\section{The Marcatili propagation constant far from cutoff}
\label{app:marcatili}

\subsection{Model and conventions}

A rectangular core of refractive index $n_1$ has width $w$ along $x$ and height $h$ along $y$. It lies in a uniform cladding of index $n_2<n_1$. Both media are lossless, isotropic and nonmagnetic. Fields vary as $\exp[i(\beta z-\omega t)]$, the vacuum wavenumber is $k_0=\omega/c=2\pi/\lambda$, and the origin is at the centre of the core. The quasi-TE mode has its main electric component $E_x$ along the width. Two abbreviations are used throughout:
\begin{equation}
s=\frac{1}{k_0\sqrt{n_1^2-n_2^2}},\qquad r=\frac{n_2^2}{n_1^2}.
\label{eq:defs}
\end{equation}

The model sets $H_x=0$. The condition $\nabla\cdot\mathbf H=0$ then gives $H_z=(i/\beta)\,\partial_y H_y$, and $\nabla\times\mathbf H=-i\omega\varepsilon\mathbf E$, with $\varepsilon=\varepsilon_0n^2$, gives in each medium
\begin{equation}
E_x=\frac{\beta^2H_y-\partial_y^2H_y}{\omega\varepsilon\beta},\qquad
E_y=\frac{\partial_x\partial_yH_y}{\omega\varepsilon\beta},\qquad
E_z=\frac{i}{\omega\varepsilon}\,\partial_xH_y .
\label{eq:fields}
\end{equation}
In the core, $H_y=X(x)\,Y(y)\,e^{i(\beta z-\omega t)}$ with $X''=-k_x^2X$ and $Y''=-k_y^2Y$. The wave equation requires
\begin{equation}
\beta^2=k_0^2n_1^2-k_x^2-k_y^2 .
\label{eq:pythagoras}
\end{equation}

Beside the core, the factor $Y$ is kept and $X$ decays as $\exp(-\gamma_x|x|)$. Above and below the core, the factor $X$ is kept and $Y$ decays as $\exp(-\gamma_y|y|)$. The wave equation in the cladding, combined with \eqref{eq:pythagoras}, gives
\begin{equation}
\gamma_x^2=\frac{1}{s^2}-k_x^2,\qquad
\gamma_y^2=\frac{1}{s^2}-k_y^2 .
\label{eq:gammas}
\end{equation}
The four regions that touch the core at its corners are left out of the matching.

At the side walls $x=\pm w/2$, the tangential components are $H_y$, $H_z$, $E_y$ and $E_z$. By \eqref{eq:fields} all four are continuous if $X$ and $X'/n^2$ are continuous. At the top and bottom walls $y=\pm h/2$, the model makes $Y$ and $Y'$ continuous, which makes $H_y$ and $H_z$ continuous. The remaining tangential components have the core-to-cladding ratios
\begin{equation}
\frac{E_z^{\rm core}}{E_z^{\rm clad}}=r,\qquad
\frac{E_x^{\rm core}}{E_x^{\rm clad}}
=\frac{k_0^2-k_x^2/n_1^2}{k_0^2-k_x^2/n_2^2}.
\label{eq:mismatch}
\end{equation}
Both ratios tend to 1 as $n_1\to n_2$. Accepting these two mismatches and leaving out the corners are the approximations of the model.

With the decaying fields inserted, the wall conditions become
\begin{equation}
rX'=\pm\gamma_xX\ \ \text{at}\ x=\mp\frac w2,\qquad
Y'=\pm\gamma_yY\ \ \text{at}\ y=\mp\frac h2 .
\label{eq:walls}
\end{equation}

\subsection{A wrong attempt}

\textbf{The argument in this subsection contains an error, and its final answer is wrong.}

Write the horizontal factor in the core as
\begin{equation}
X=\sin\!\left[k_x\!\left(x+\frac w2\right)+\psi_x\right].
\label{eq:sine}
\end{equation}
The condition at the left wall gives
\begin{equation}
\tan\psi_x=\frac{r\,k_x}{\gamma_x},\qquad 0\le\psi_x<\frac{\pi}{2}.
\label{eq:psi}
\end{equation}
The condition at the right wall gives $\tan(k_xw+\psi_x)=-\tan\psi_x$, so that $k_xw+2\psi_x$ is an integer multiple of $\pi$. The vertical factor follows in the same way, with $r$ replaced by 1 and $\tan\psi_y=k_y/\gamma_y$. The left-hand sides are not negative, so the attempt numbers the solutions as
\begin{equation}
\begin{aligned}
k_xw+2\psi_x&=p\pi, & p&=0,1,2,\dots,\\
k_yh+2\psi_y&=q\pi, & q&=0,1,2,\dots
\end{aligned}
\qquad\text{(wrong)}
\label{eq:faulty}
\end{equation}

Far from cutoff, $k_xs\ll1$ and $k_ys\ll1$. Then $\gamma_x$ and $\gamma_y$ may be replaced by $1/s$ and the tangents by their arguments, which gives $\psi_x\simeq r k_xs$ and $\psi_y\simeq k_ys$. Hence
\begin{equation}
k_x=\frac{p\pi}{w+2rs},\qquad k_y=\frac{q\pi}{h+2s}.
\label{eq:kwrong}
\end{equation}
The largest $\beta$ belongs to the smallest $k_x$ and $k_y$, so the attempt assigns the fundamental mode to $p=q=0$ and concludes
\begin{equation}
\beta_{\rm fund}=k_0n_1 .\qquad\text{(wrong)}
\label{eq:wronganswer}
\end{equation}

Take a model of a doped-silica waveguide with a square core, $w=h=$ 6 $\mu$m, at $\lambda=$ 1550 nm. The assumed indices are $n_1=$ 1.46 for the core and $n_2=$ 1.45 for the cladding. The attempt then reports an effective index $n_{\rm eff}=\beta/k_0$ of 1.46 for the fundamental mode. This number is wrong.

\subsection{The symptom}

The answer \eqref{eq:wronganswer} contains neither $w$ nor $h$ nor $n_2$. It is the propagation constant of a plane wave in an unbounded medium of index $n_1$, although the mode was required to decay outside a finite core.

The field belonging to this answer shows the contradiction directly. For $p=0$ the attempt has $k_x=0$, and \eqref{eq:psi} then gives $\psi_x=0$. Inserted in \eqref{eq:sine}, these values give
\begin{equation}
X(x)=\sin 0=0\quad\text{for every }x\text{ in the core}.
\label{eq:zero}
\end{equation}
The supposed fundamental mode has no field. The same holds for every pair in which one index is zero, since $H_y$ is the product of $X$ and $Y$.

A constant factor $X=X_0\neq0$ does not rescue the answer. It has $X'=0$ at the walls, whereas \eqref{eq:walls} demands $rX'=\gamma_xX_0$ at the left wall, with $\gamma_x=1/s>0$ when $k_x=0$.

\subsection{The faulty line}

The fault is in the ranges of $p$ and $q$ in \eqref{eq:faulty}. The phase conditions themselves are correct, and so is their linear form \eqref{eq:kwrong}. What fails is the step from ``not negative'' to ``zero is allowed''. The value zero requires $k_x=0$ and $\psi_x=0$ together, and this solves the phase condition with the vanishing field \eqref{eq:zero}. In this numbering both integers start from one.

\subsection{The mended derivation}

First, a nonzero mode needs $k_x^2>0$. Suppose instead that $k_x^2\le0$. By \eqref{eq:gammas}, $\gamma_x$ is then real and is taken positive. If $X$ vanishes at the left wall, \eqref{eq:walls} makes $X'$ vanish there too, and $X$ is zero throughout the core. If $X$ does not vanish there, choose its sign so that $X>0$; then $X'>0$ as well. Since $X''=-k_x^2X\ge0$ as long as $X$ is positive, $X'$ does not decrease, and both $X$ and $X'$ stay positive up to the right wall. But \eqref{eq:walls} requires $rX'=-\gamma_xX<0$ at the right wall. This contradiction excludes $k_x^2\le0$. The same argument with $r$ replaced by 1 excludes $k_y^2\le0$.

Reversing the sign of $k_x$ gives no new mode, so $k_x>0$ may be chosen. Then $0<\psi_x<\pi/2$, and the left-hand side of the phase condition is strictly positive. The conditions with their correct ranges are
\begin{equation}
\begin{aligned}
k_xw+2\arctan\frac{r k_x}{\gamma_x}&=p\pi, & p&=1,2,3,\dots,\\
k_yh+2\arctan\frac{k_y}{\gamma_y}&=q\pi, & q&=1,2,3,\dots
\end{aligned}
\label{eq:phase}
\end{equation}

The integers have a direct meaning. Across the core, the argument of the sine in \eqref{eq:sine} runs from $\psi_x$ to $p\pi-\psi_x$. This interval contains the $p$ points $\pi/2,\,3\pi/2,\dots,(p-\tfrac12)\pi$, where the sine has an extremum, and the $p-1$ points $\pi,\dots,(p-1)\pi$, where it vanishes. Thus $p$ counts the extrema of $H_y$ along the width, and $q$ counts those along the height. The fundamental mode, with one extremum in each direction, is $(1,1)$.

Next, put $u=k_xs$. Equation \eqref{eq:gammas} gives $\gamma_xs=\sqrt{1-u^2}$, and the expansion for small $u$ is
\begin{equation}
\arctan\frac{ru}{\sqrt{1-u^2}}
=ru+\left(\frac r2-\frac{r^3}{3}\right)u^3+O(u^5).
\label{eq:expansion}
\end{equation}
The first condition in \eqref{eq:phase} becomes
\begin{equation}
k_x(w+2rs)=p\pi-\left(r-\frac{2r^3}{3}\right)(k_xs)^3+O\!\left[(k_xs)^5\right].
\label{eq:cubic}
\end{equation}
At fixed $p$ and $w$, $k_xs$ is of order $s/w$ when $s/w$ is small. Dropping the cubic term therefore changes $k_x$ by a relative amount of order $(s/w)^3$. The vertical condition has the same form with $r=1$ and $h$ in place of $w$. Keeping the phase terms linear in $s$ gives
\begin{equation}
k_x=\frac{p\pi}{w+2s\,n_2^2/n_1^2},\qquad
k_y=\frac{q\pi}{h+2s}.
\label{eq:kright}
\end{equation}
Insertion in \eqref{eq:pythagoras} yields the propagation constant
\begin{equation}
\boxed{\;
\beta_{pq}^2=k_0^2n_1^2
-\left(\frac{p\pi}{w+2s\,n_2^2/n_1^2}\right)^{2}
-\left(\frac{q\pi}{h+2s}\right)^{2},
\qquad p,q=1,2,3,\dots\;}
\label{eq:result}
\end{equation}
Its premises are the separable model with the mismatches \eqref{eq:mismatch}, and $k_xs\ll1$, $k_ys\ll1$.

The lengths $2rs$ and $2s$ added to $w$ and $h$ differ because $E_x$ is normal to the side walls and tangential to the top and bottom walls. The side walls carry the condition on $X'/n^2$ and hence the factor $r$; the horizontal walls carry the condition on $Y'$.

A numbering by nodes may start from zero if the formula is changed with it. With $m=p-1$ and $l=q-1$, the numerators in \eqref{eq:result} become $(m+1)\pi$ and $(l+1)\pi$, and the fundamental mode is $m=l=0$.

\subsection{Size of the error}

Let $n_{\rm eff}$ be the effective index of the $(1,1)$ mode from \eqref{eq:result}. The attempt replaces it by $n_1$. Since $n_1^2-n_{\rm eff}^2=(k_x^2+k_y^2)/k_0^2$, the error is
\begin{equation}
\delta n=n_1-n_{\rm eff}
=\frac{k_x^2+k_y^2}{k_0^2\,(n_1+n_{\rm eff})}>0 .
\label{eq:dn}
\end{equation}
The wrong numbering overestimates the effective index.

For the model waveguide above, $s=$ 1.45 $\mu$m. The effective width is $w+2rs=$ 8.85 $\mu$m and the effective height is $h+2s=$ 8.89 $\mu$m. The small parameters of the expansion are $k_xs=$ 0.513 and $k_ys=$ 0.511. The effective indices of the fundamental mode are as follows.

\begin{center}
\begin{tabular}{ll}
\hline
Calculation & $n_{\rm eff}$ \\
\hline
Attempt, $p=q=0$ (wrong) & 1.46000 \\
Equation \eqref{eq:result}, $p=q=1$ & 1.45476 \\
Equations \eqref{eq:phase} solved numerically, $p=q=1$ & 1.45493 \\
\hline
\end{tabular}
\end{center}

The error of the attempt relative to \eqref{eq:result} is $\delta n=$ 0.00524. This is 52 per cent of the whole index step $n_1-n_2$. The third row measures what the linearisation costs within the same model: the slip in numbering is 32 times as large as the difference between the second and third rows.

The core side $w=h$ is varied in the figure, which shows the effective index of the fundamental mode at fixed $\lambda=$ 1550 nm, $n_1=$ 1.46 and $n_2=$ 1.45. The attempt gives $n_1$ for every core size, whereas the linearised and numerical results for $p=q=1$ lie below it and approach it only as the core grows. The two results also draw together, since the linearisation improves as $s/w$ falls.

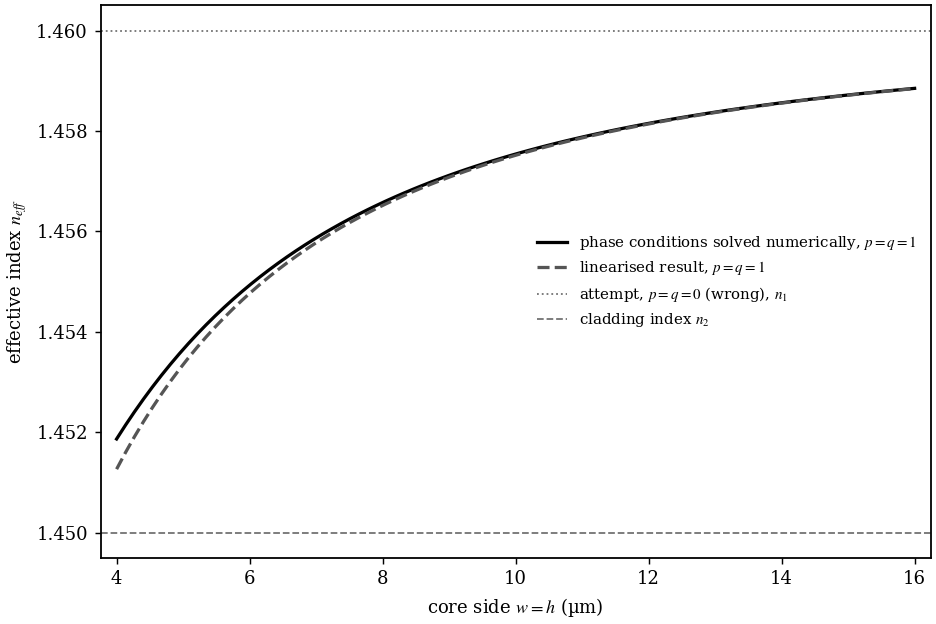

In the propagation constant the error is $k_0\,\delta n=$ 21.2 rad/mm. The predicted phase is wrong by a full cycle after the length
\begin{equation}
L_{2\pi}=\frac{\lambda}{\delta n},
\label{eq:cycle}
\end{equation}
which is 296 $\mu$m here.

The slip also changes the number of modes. Call a mode guided if $\beta>k_0n_2$. From \eqref{eq:pythagoras} and \eqref{eq:defs} this condition reads
\begin{equation}
(k_xs)^2+(k_ys)^2<1 .
\label{eq:guided}
\end{equation}
With the values \eqref{eq:kwrong}, the attempt finds that the pairs $(0,0)$, $(1,0)$, $(0,1)$ and $(1,1)$ satisfy \eqref{eq:guided}, while any index of 2 or more violates it. It therefore announces four guided quasi-TE modes. Three of them contain a zero index and have no field.

For the correct count, the phase conditions \eqref{eq:phase} are solved without linearisation, because the second-order modes do not have small $k_xs$ or $k_ys$. The sum in \eqref{eq:guided} is 0.508 for $(1,1)$, 1.13 for $(2,1)$ and 1.13 for $(1,2)$. The left-hand sides of \eqref{eq:phase} increase with $k_x$ and $k_y$, so any further solution with a larger $p$ or $q$ has a larger $k_x$ or $k_y$. The model waveguide thus guides one quasi-TE mode, $(1,1)$, which the attempt had listed as the mode with the smallest $\beta$ of its four.